Reorthogonalising AFQMC walkers: invariance and collapse time in a model of all-electron H₂O

PROBLEM

Conventions

A walker in auxiliary-field quantum Monte Carlo (AFQMC) is a Slater determinant. Its N occupied orbitals per spin are expanded in a real orthonormal basis of M > N functions and stored as the columns of an M × N matrix Φ of rank N. Both spins use the same matrix, and |Φ⟩ is the resulting state of 2N electrons. The trial state |Ψ⟩ is built in the same way from a matrix Ψ, and ⟨Ψ|Φ⟩ is taken to be nonzero.

Energies are in hartree (Eₕ) and imaginary time τ is in Eₕ⁻¹. The norm ‖X‖ of a matrix is its largest singular value. The condition number of Φ is κ = σ_max/σ_min, the ratio of its largest to its smallest singular value. Orthonormal columns give κ = 1.

For an M × M matrix X, let O[X] be the one-body operator Σ_pq X_pq c†_p c_q, summed over both spins. The Hamiltonian is given in the form

H = E₀ + O[T′] + ½ Σ_γ (O[L_γ] − ℓ_γ)².   (1)

The real symmetric matrices L_γ factorise the electron repulsion, the real numbers ℓ_γ are mean-field shifts, and E₀ is a constant. The real symmetric matrix T′ collects all one-body terms, including those produced by writing the repulsion as a sum of squares. Its eigenvalues are ε₁ ≤ ε₂ ≤ … ≤ ε_M, with orthonormal eigenvectors χ₁, …, χ_M.

An AFQMC step multiplies Φ by exponentials of T′ and by a factor that contains the auxiliary fields. For the propagation in this problem the field factor is replaced by the unit matrix, so that

Φ(τ) = exp(−τT′) Φ₀,   τ ≥ 0.   (2)

Data

The process gas H₂O is represented by an all-electron model with M = 7 and N = 5. All numerical results belong to this model. The levels of T′ are assumed to be:

O 1s level: ε₁ = −20 Eₕ
Valence levels: ε₂ = −1.3 Eₕ, ε₃ = −0.7 Eₕ, ε₄ = −0.6 Eₕ, ε₅ = −0.5 Eₕ
Empty levels: ε₆ = 0.2 Eₕ, ε₇ = 0.3 Eₕ

The sum over γ is assumed to have a single term, with ℓ = 0 and

L = √K (χ₅χ₆† + χ₆χ₅†),   K = 0.05 Eₕ.

The trial matrix is Ψ = (χ₁, χ₂, χ₃, χ₄, χ₅). The initial walker is assumed to be Φ₀ = UW, with

U = (χ₁, χ₂, χ₃, χ₄, cos θ χ₅ + sin θ χ₆),   cos θ = 0.8,   sin θ > 0,

W_jk = 2/5 − δ_jk,   j, k = 1, …, 5.

The symmetric matrix W has the eigenvalue 1 on the vector (1, 1, 1, 1, 1) and −1 on the four directions perpendicular to it. It is therefore orthogonal with det W = 1, and Φ₀ has orthonormal columns. The first row of W has no zero, so every orbital of the walker contains some O 1s character.

The time step is δτ = 0.005 Eₕ⁻¹. Numbers are stored in binary floating point with a significand of b bits, rounding to nearest and an unlimited exponent range. The unit roundoff is u = 2^(−b), with b = 53 in double precision and b = 24 in single precision. The error to be counted is that of one rounding of the entries of Φ(τ); all other operations are treated as free of rounding.

Questions

(a) Factorise Φ = QR, where Q has orthonormal columns and R is upper triangular with a positive diagonal. Find how the overlap, the Green's function G and the local energy change when Φ is replaced by Q.

(b) Bound κ(τ) from above and below under the propagation (2).

(c) For the model walker at τ = 0.2 Eₕ⁻¹, find κ, det R, the overlap before and after the replacement, G and the local energy. Also find κ at τ = 0.5, 1 and 2 Eₕ⁻¹.

(d) Find the time scale on which rounding can destroy the linear independence of the orbitals. Then find a number of steps between QR factorisations that keeps the normalised error ρ = ‖Gᵣ − G‖/(‖1 − G‖ ‖Gᵣ‖) at or below ζ = 10⁻⁶, where Gᵣ is the Green's function of the rounded walker.

(e) Repeat (d) with the O 1s level removed and the other levels kept as they are.

SOLUTION

(a) What the QR factorisation changes

The overlap of two determinants of one spin is the determinant of their orbital overlap matrix S = Ψ†Φ. With two equal spin sectors, the full overlap is

Ω(Φ) = ⟨Ψ|Φ⟩ = (det S)².   (3)

Define the Green's function of one spin by G_pq = ⟨Ψ|c†_q c_p|Φ⟩/⟨Ψ|Φ⟩. By Thouless' theorem, the exponential of a one-body operator with matrix zX turns the determinant Φ into the determinant exp(zX)Φ. The mixed expectation value of that operator in one spin sector is thus

d/dz ln det[Ψ† exp(zX) Φ] at z = 0, which equals tr(S⁻¹Ψ†XΦ) = tr(XΦS⁻¹Ψ†).

By the definition of G the same expectation value is tr(XG). Since X is arbitrary,

G = Φ (Ψ†Φ)⁻¹ Ψ†.   (4)

The local energy is E_L = ⟨Ψ|H|Φ⟩/⟨Ψ|Φ⟩. The generalised Wick theorem, valid for determinants with nonzero overlap, gives within one spin sector

⟨c†_p c_q c†_r c_s⟩ = G_qp G_sr + G_sp (δ_qr − G_qr).

For pairs of opposite spin the first term alone is present. Summing over spins, the mixed expectation value of O[L] is 2 tr(LG), and that of O[L]² is [2 tr(LG)]² + 2 tr[L(1 − G)LG]. Inserting these in (1) gives

E_L = E₀ + 2 tr(T′G) + Σ_γ ( ½ [2 tr(L_γG) − ℓ_γ]² + tr[L_γ(1 − G)L_γG] ).   (5)

The walker enters (5) through G alone.

Now put Φ = QR. The matrix R is invertible because Φ has rank N, and (Ψ†QR)⁻¹ = R⁻¹(Ψ†Q)⁻¹. Equation (4) becomes

G(Φ) = Q R R⁻¹ (Ψ†Q)⁻¹ Ψ† = G(Q).

The determinant factorises as det(Ψ†Φ) = det(Ψ†Q) det R. Together with (3) and (5), this gives

G(Q) = G(Φ),   E_L(Q) = E_L(Φ),   Ω(Q) = Ω(Φ)/(det R)².   (6)

Each spin sector contributes one factor 1/det R to the overlap. The argument uses the invertibility of R and not its triangular form, so G is the same for any set of orbitals that spans the same space.

The rule for the walker's weight w follows from the antisymmetry of the determinant, which gives |Φ⟩ = (det R)² |Q⟩. If the walker stands for w|Φ⟩/⟨Ψ|Φ⟩, as in importance sampling, the factor cancels: w stays as it is and the stored overlap is divided by (det R)². If the walker stands for w|Φ⟩, the weight must be multiplied by (det R)². For any later propagator matrix B we have BΦ = (BQ)R, so later Green's functions and ratios of successive overlaps are also unchanged.

(b) Growth of the condition number

Let Φ₀ have orthonormal columns, and write it in the eigenbasis of T′ as the matrix C, whose row p is χ_p†Φ₀. Let A be the N × N block formed by the first N rows of C, and let a be the smallest singular value of A. We require a > 0, which means that no combination of the walker's orbitals is orthogonal to all of the N lowest levels.

For a unit vector y with N components, Cy is a unit vector, and (2) gives

‖Φ(τ)y‖² = Σ_p exp(−2τε_p) |(Cy)_p|².   (7)

The singular values σ_max and σ_min are the largest and smallest values of ‖Φ(τ)y‖. Four estimates follow from (7).

1. No exponential exceeds exp(−2τε₁), so σ_max ≤ exp(−τε₁).

2. The first row of A has length at least a. Choose y along the conjugate of that row and keep the term p = 1. This gives σ_max ≥ a exp(−τε₁).

3. Keep the terms p ≤ N. Each of their exponentials is at least exp(−2τε_N), and ‖Ay‖ ≥ a. Hence σ_min ≥ a exp(−τε_N).

4. The N − 1 linear conditions (Cy)₁ = … = (Cy)_(N−1) = 0 have a solution of unit length. For this y the sum contains levels p ≥ N alone, so σ_min ≤ exp(−τε_N).

Dividing estimate 2 by estimate 4, and estimate 1 by estimate 3, we obtain

a exp(τΔ) ≤ κ(τ) ≤ exp(τΔ)/a,   Δ = ε_N − ε₁.   (8)

The growth rate of κ is the spread of the N lowest levels. The levels above ε_N do not appear in (8). Adding a constant to T′ multiplies Φ(τ) by a scalar and leaves κ unchanged, so a shift of the energy zero cannot slow the growth.

For the model,

Δ = ε₅ − ε₁ = 19.5 Eₕ = 531 eV.

The block A is diag(1, 1, 1, 1, cos θ) W, and therefore a = cos θ = 0.8.

(c) The model walker

The propagator multiplies each of the first four columns of U by a number. In the fifth column it also changes the ratio of the two components. With g = ε₆ − ε₅ = 0.70 Eₕ, define

f = √[cos²θ + sin²θ exp(−2τg)],

cos θ′ = cos θ/f,   t = tan θ′ = tan θ exp(−τg).

Let U′ be the matrix U with θ replaced by θ′. Then

Φ(τ) = U′ΛW,   Λ = diag(σ₁, …, σ₅),   (9)

where σ_k = exp(−τε_k) for k = 1, …, 4 and σ₅ = f exp(−τε₅). Since U′ has orthonormal columns and W is orthogonal, (9) is a singular value decomposition. Because f ≤ 1, the smallest singular value is σ₅, and

κ(τ) = exp(τΔ)/f.   (10)

The factor f falls from 1 towards cos θ = a. Thus (10) obeys (8) and approaches the upper bound at large τ. The values are:

τ in Eₕ⁻¹ | lower bound | κ | upper bound
0.2 | 39.5 | 51.7 | 61.8
0.5 | 1.37 × 10⁴ | 1.90 × 10⁴ | 2.14 × 10⁴
1 | 2.35 × 10⁸ | 3.45 × 10⁸ | 3.68 × 10⁸
2 | 6.93 × 10¹⁶ | 1.06 × 10¹⁷ | 1.08 × 10¹⁷

Equation (9) also shows what happens to the individual orbitals. Column j has a component σ₁W_1j along χ₁, with |W_1j| ≥ 2/5. Its remainder has length at most σ₂√(1 − W_1j²) ≤ σ₂√21/5. The angle φ_j between the column and the line through χ₁ therefore obeys

tan φ_j ≤ (√21/2) exp[−τ(ε₂ − ε₁)].

At τ = 0.2 Eₕ⁻¹ the right-hand side is already 0.0544. All five orbitals turn towards the O 1s orbital, and the valence information is carried by the shrinking differences between them. This is the collapse of the walker.

To find det R, use Φ†Φ = R†R, which makes det R the product of the singular values. With the level sum Γ = ε₁ + … + ε₅ = −23.1 Eₕ, we have

det R = f exp(−τΓ),   det S = cos θ exp(−τΓ).

At τ = 0.2 Eₕ⁻¹ the dimensionless exponent is −τΓ = 4.62 and f = 0.9550. This gives

det R = 96.93,
Ω(Φ) = (det S)² = 6593,
Ω(Q) = Ω(Φ)/(det R)² = cos²θ′ = 0.7017.

By part (a), the invertible factor ΛW drops out of G, which can be computed from U′. Since Ψ†U′ = diag(1, 1, 1, 1, cos θ′), equation (4) gives

G = χ₁χ₁† + … + χ₅χ₅† + t χ₆χ₅†,   t = 0.6520.

The traces needed in (5) are tr(T′G) = Γ, tr(LG) = t√K, tr(L²G) = K and tr(LGLG) = Kt². Therefore

E_L − E₀ = 2Γ + 2Kt² + K − Kt² = 2Γ + K(1 + t²).

With 2Γ = −46.2 Eₕ and K(1 + t²) = 0.0713 Eₕ, the result is

E_L − E₀ = -46.1287 Eₕ

for both Φ and Q. The replacement has reduced κ from 51.7 to 1 and divided the overlap by 9395, with G and E_L unchanged.

(d) Collapse time and QR interval

Size of the rounding error. Write the stored matrix as Φᵣ = Φ + δΦ. Rounding changes each entry by at most u times its modulus. The Frobenius norm of δΦ is then at most u times that of Φ, and the latter is at most √N σ_max. The norm ‖δΦ‖ does not exceed the Frobenius norm of δΦ, so in any orthonormal storage basis

‖δΦ‖ ≤ η σ_max,   η = √N u.   (11)

Loss of rank. By the triangle inequality, the smallest singular value of Φᵣ is at least σ_min − ‖δΦ‖ ≥ σ_min(1 − ηκ). The stored orbitals are therefore independent as long as ηκ < 1. By the Eckart–Young theorem, a perturbation of norm σ_min suffices to lower the rank, so (11) ceases to protect the rank at a time τ* where ηκ = 1. Inserting κ = 1/η in (8) and taking logarithms gives

τ_c − ln(√N/a)/Δ ≤ τ* ≤ τ_c − ln(a√N)/Δ,   (12)

where

τ_c = ln(1/u)/Δ.   (13)

We call τ_c the collapse time. The two offsets in (12) do not depend on the precision. For the model,

double precision: τ_c = 36.74/(19.5 Eₕ) = 1.88 Eₕ⁻¹,
single precision: τ_c = 16.64/(19.5 Eₕ) = 0.853 Eₕ⁻¹.

These times correspond to about 377 and 171 steps. The offsets are 0.0527 Eₕ⁻¹ for the lower limit and 0.0298 Eₕ⁻¹ for the upper limit. Solving ηκ = 1 with (10) gives τ* = 1.83 Eₕ⁻¹ in double precision and τ* = 0.805 Eₕ⁻¹ in single precision, both within (12).

A two-orbital example shows that rounding can in fact destroy the rank on this time scale. Keep the levels ε₁ and ε₅, put the energy zero at ε₁, and use (χ₁ + χ₅)/√2 and (χ₁ − χ₅)/√2 both as the storage basis and as the initial orbitals. With x = exp(−τΔ), the two columns of the propagated matrix are

½ (1 + x, 1 − x)   and   ½ (1 − x, 1 + x).

The floating-point neighbours of 1 are 1 − u and 1 + 2u. For x < u/2, both 1 + x and 1 − x round to 1, and the stored columns are identical. This happens for τ > τ_c + (ln 2)/Δ, where (ln 2)/Δ = 0.0355 Eₕ⁻¹. The matrix S is then singular and (4) cannot be evaluated.

If χ₁ and χ₅ themselves serve as basis and initial orbitals, the matrix is diag(1, x). It has the same κ = 1/x, but rounding its entries leaves its rank intact. The condition ηκ < 1 is thus sufficient for every walker, while the actual loss of rank depends on how the levels are mixed in the stored matrix.

Error of the Green's function. Let ηκ < 1 and let Sᵣ = Ψ†Φᵣ be invertible. Put Y = Sᵣ⁻¹Ψ†, so that Gᵣ = ΦᵣY. Equation (4) gives GGᵣ = G and (1 − G)Φ = 0. It follows that

Gᵣ − G = (1 − G)Gᵣ = (1 − G) δΦ Y.

The lower bound on the smallest singular value of Φᵣ gives ‖Gᵣ‖ ≥ σ_min(1 − ηκ)‖Y‖. Taking norms and using (11), we find

ρ ≤ ηκ/(1 − ηκ).   (14)

By (6), a QR factorisation of Φᵣ returns the same Gᵣ, error included. The factorisation must therefore be done before the error passes the tolerance.

The right-hand side of (14) is at most ζ when ηκ ≤ ζ/(1 + ζ). By the upper bound in (8), this is guaranteed for τ ≤ τ_ζ, where

τ_ζ = (1/Δ) ln[ aζ / (η(1 + ζ)) ].   (15)

The number of steps n between factorisations is τ_ζ/δτ rounded down. For the model:

Quantity | double precision | single precision
u | 1.11 × 10⁻¹⁶ | 5.96 × 10⁻⁸
η | 2.48 × 10⁻¹⁶ | 1.33 × 10⁻⁷
logarithm in (15) | 21.89 | 1.792
τ_ζ in Eₕ⁻¹ | 1.12 | 0.0919
n | 224 | 18

The same interval serves for the later stretches of the propagation, with ρ measured against the walker propagated without rounding from the start of that stretch. After a factorisation of (9), Q is an orthonormal basis of the space spanned by U′. It starts again from κ = 1, with a = cos θ′ ≥ cos θ, and a larger a lengthens the time (15).

(e) Removing the O 1s level

Without χ₁ the model has M = 6 and N = 4, and the walker starts from an orthonormal basis of the space spanned by the last four columns of U. The value of a is still cos θ, while η becomes 2u. The lowest level is now ε₂, so the spread in (8) is

Δ′ = ε₅ − ε₂ = 0.80 Eₕ.

Equations (13) and (15) with these values give:

Quantity | double precision | single precision
τ_c in Eₕ⁻¹ | 45.9 | 20.8
τ_ζ in Eₕ⁻¹ | 27.5 | 2.38
n | 5501 | 475

At either precision, the O 1s level shortens the collapse time of the model by the factor Δ/Δ′ = 24.4. Under the propagation (2), with a ≥ 0.8 at the start of each interval and one rounding per interval, the error ρ added in each interval stays within ζ = 10⁻⁶ if the all-electron walker is reorthogonalised at least every 224 steps in double precision or every 18 steps in single precision.

The conditions ηκ < 1 for the rank and ηκ ≤ ζ/(1 + ζ) for the error both rest on the product ηκ, which is plotted for the model walker without any QR factorisation, using (10) with cos θ = 0.8 and the spread Δ or Δ′. The all-electron curves cross the tolerance just after τ_ζ and reach 1 at τ* = 0.805 Eₕ⁻¹ in single precision and 1.83 Eₕ⁻¹ in double precision. The precision only shifts a curve vertically, while the level spread sets its slope: without the O 1s level, both curves stay below the tolerance over the whole range shown.

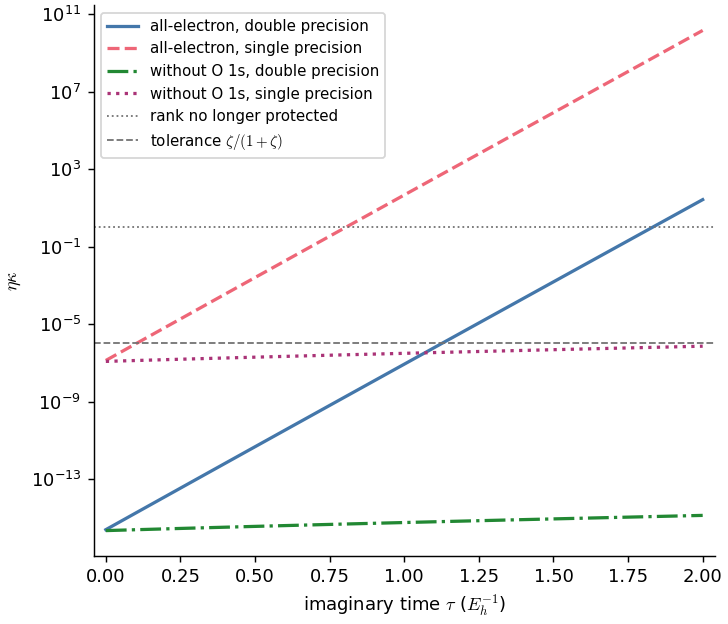

